FILM FLUX FROM A REACTIVE INTERMEDIATE IN OZONE–TEOS DEPOSITION

Statement. An intermediate is produced uniformly at rate G per volume in a gas gap of height L. It diffuses with coefficient D, is lost in the gas at rate k_d per molecule, and is captured on one wall with velocity k_s. The flux into the film on that wall is

J = G λ tanh(L/λ) / [1 + (D/(λ k_s)) tanh(L/λ)],  λ = √(D/k_d).

Premises and conventions. The height z runs from the film at z = 0 to the opposite wall at z = L, which neither captures nor releases the intermediate. The concentration n(z) is steady and does not vary along the walls, and the gas has no velocity across the gap. G, D, k_d and k_s are positive constants. Gas-phase loss yields products that add nothing to the film. J counts molecules per area and time and is positive into the film. The capture velocity is defined by J = k_s n(0).

PROBLEM 1. THE CONCENTRATION PROFILE

Find n(z) in the gap.

Solution. The profile is

n(z) = (G/k_d) [1 − cosh((L − z)/λ)/B],
B = cosh(L/λ) + (D/(λ k_s)) sinh(L/λ).

Proof. The diffusive flux in the direction of increasing z is −D n′. In a thin slice at steady state, the net outflow equals production minus loss, so

−D n″ = G − k_d n, or D n″ − k_d n + G = 0.

A constant solution is G/k_d. Adding the solutions of the homogeneous equation gives

n = G/k_d + C cosh((L − z)/λ) + E sinh((L − z)/λ).

The wall at z = L passes no flux, so n′(L) = −E/λ = 0 and E = 0. At the film, the flux towards the wall is D n′(0), and it equals the capture rate k_s n(0):

−(D C/λ) sinh(L/λ) = k_s [G/k_d + C cosh(L/λ)].

Solving for C gives C = −G/(k_d B), which is the stated profile.

PROBLEM 2. THE FILM FLUX

Derive J from the profile, and confirm it by counting all molecules in the gap.

Solution. Both routes give

J = G λ sinh(L/λ)/B = G λ tanh(L/λ) / [1 + (D/(λ k_s)) tanh(L/λ)].

Proof from the slope. Differentiating the profile at the film gives

J = D n′(0) = (G D/(k_d λ)) sinh(L/λ)/B.

Since D/k_d = λ², the prefactor is G λ. Dividing numerator and denominator by cosh(L/λ) gives the second form.

Proof from the count. Per unit wall area, the gap produces G L molecules per time and loses k_d ∫₀ᴸ n dz of them in the gas. The integral of cosh((L − z)/λ) over the gap is λ sinh(L/λ), so

k_d ∫₀ᴸ n dz = G L − G λ sinh(L/λ)/B.

The difference between production and gas-phase loss is G λ sinh(L/λ)/B, the same flux.

PROBLEM 3. TWO RESISTANCES IN SERIES

Separate the influence of the surface from that of the gas, find the limits of J, and find its sensitivity to k_s.

Solution. The reciprocal flux is a sum of two terms:

G/J = r_s + r_g,  r_s = k_d/k_s,  r_g = coth(L/λ)/λ.

The limits, with the other parameters fixed, are:

• Fast capture, k_s → ∞: J → G λ tanh(L/λ).
• Fast diffusion, D → ∞: J → G L/(1 + k_d L/k_s).
• No gas-phase loss, k_d → 0: J → G L.
• Wide gap, L → ∞: J → G/(k_d/k_s + 1/λ).

The relative sensitivity to the capture velocity is

S = d ln J/d ln k_s = r_s/(r_s + r_g).

Proof. Inverting the flux formula gives

G/J = coth(L/λ)/λ + D/(λ² k_s),

and D/λ² = k_d turns the last term into r_s.

For k_s → ∞, r_s vanishes. For D → ∞ or k_d → 0, λ grows without bound and coth(L/λ)/λ tends to 1/L; in the second case r_s vanishes as well. For L → ∞, coth(L/λ) tends to 1. These values of r_s and r_g give the four limits.

For the sensitivity, ln J = ln G − ln(r_s + r_g). The term r_g does not contain k_s, and k_s dr_s/dk_s = −r_s. Differentiation then gives S.

PROBLEM 4. THE HEIGHT FROM WHICH THE FILM IS FED

Find the fraction p(z) of the intermediates created at height z that the film captures. From it, find the height below which half of the film flux originates when production is uniform.

Solution. The capture fraction is

p(z) = cosh((L − z)/λ)/B.

The share of the film flux that originates between the film and height y is

Φ(y) = 1 − sinh((L − y)/λ)/sinh(L/λ),

and half of the flux originates below

y½ = L − λ arsinh[½ sinh(L/λ)].

Proof. Let production have any profile g(z), so that D n″ − k_d n + g = 0 with the same wall conditions. The function p above satisfies D p″ = k_d p and p′(L) = 0. At the film it satisfies

D p′(0) = −(D/λ) sinh(L/λ)/B = −k_s [1 − p(0)].

Multiply the balance for n by p, integrate over the gap, and integrate by parts twice. The terms containing k_d cancel, and the terms at z = L vanish. What remains is

∫₀ᴸ p g dz = p(0) D n′(0) − D p′(0) n(0)
 = p(0) J + [1 − p(0)] k_s n(0)
 = J.

For a source concentrated in an ever thinner layer at height z, with total production Q per area, this gives J = Q p(z). Thus p(z) is the required fraction.

For uniform production, the part of J that originates below y is G ∫₀ʸ p dz. Dividing it by G ∫₀ᴸ p dz cancels B and leaves

Φ(y) = [sinh(L/λ) − sinh((L − y)/λ)]/sinh(L/λ).

Setting Φ = ½ gives y½.

PROBLEM 5. ATMOSPHERIC OZONE–TEOS OXIDE

A model reactor deposits oxide from ozone and TEOS at 400 °C and 1 atm in a gap of 5 mm. The whole gap is at this temperature, and the gas is ideal. Find the film flux, the growth rate, the captured fraction of the intermediate, and the effect of doubling the gap.

The chemical model is TEOS + ozone → intermediate, with one silicon atom per intermediate. The ozone concentration is held fixed, so production is first order in TEOS with rate constant k₁. The TEOS mole fraction x is held uniform by the supply. Each captured intermediate leaves its silicon atom in the film. The following parameters are assumed:

• TEOS mole fraction: x = 0.1 %
• Production rate constant: k₁ = 2 s⁻¹
• Diffusion coefficient at the stated temperature and pressure: D = 0.5 cm²/s
• Gas-phase loss rate: k_d = 20 s⁻¹
• Capture velocity: k_s = 10 cm/s
• Silicon atoms per film volume: N_f = 2.2 × 10²² cm⁻³

Solution. The model gives a film flux of 2.61 × 10¹⁵ cm⁻² s⁻¹ and a growth rate of 1.19 nm/s. The film captures 24.0 % of the intermediate. Doubling the gap at fixed G raises the flux by 0.27 %.

Proof.

Production. The absolute temperature is T = (400 + 273.15) K = 673.15 K. The total gas concentration is P/(k_B T) = 1.09 × 10¹⁹ cm⁻³, where k_B is the Boltzmann constant. Hence

G = k₁ x P/(k_B T) = 2.18 × 10¹⁶ cm⁻³ s⁻¹.

Diffusion length. λ = √(D/k_d) = 1.58 mm, so L/λ = 3.16.

Resistances. The surface term is r_s = k_d/k_s = 2 cm⁻¹, and the gas term is r_g = coth(L/λ)/λ = 6.35 cm⁻¹. The gas term is the larger. The sensitivity is S = 0.240, so a small relative change in k_s changes the flux by this multiple of itself.

Flux and growth. J = G/(r_s + r_g) gives the stated flux. Each silicon atom occupies a film volume 1/N_f, so the growth rate is J/N_f.

Captured fraction. Production per wall area is G L, and J/(G L) gives the stated percentage. The remaining 76.0 % is lost in the gas.

Origin of the film. By Problem 4, half of the flux originates within y½ = 1.09 mm of the film.

Doubled gap. Replacing L by 2L leaves r_s unchanged and lowers coth(L/λ) to coth(2L/λ), which gives the stated rise in flux. Production per wall area doubles, so the captured fraction falls from 24.0 % to 12.0 %. In this model, the added gas layer therefore raises gas-phase loss by more than it raises film growth.

How far can a taller gap raise the film flux? The plot compares J with the production per wall area, G L, as L varies at fixed G = 2.18 × 10¹⁶ cm⁻³ s⁻¹, D = 0.5 cm²/s, k_d = 20 s⁻¹ and k_s = 10 cm/s. In a narrow gap J nearly follows production, whereas in a wide gap it levels off at G/(k_d/k_s + 1/λ) = 2.62 × 10¹⁵ cm⁻² s⁻¹ while production keeps rising.

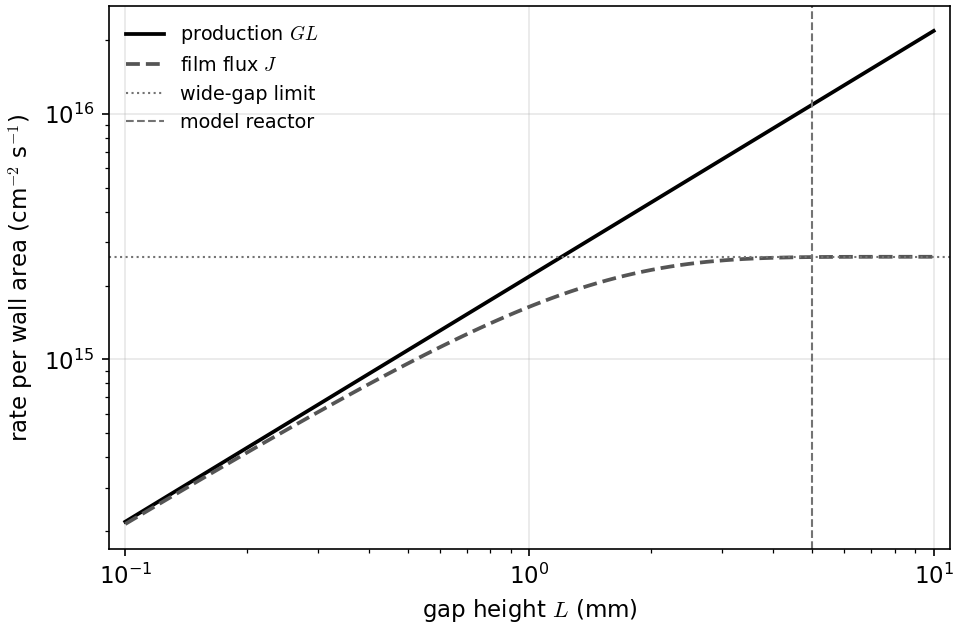

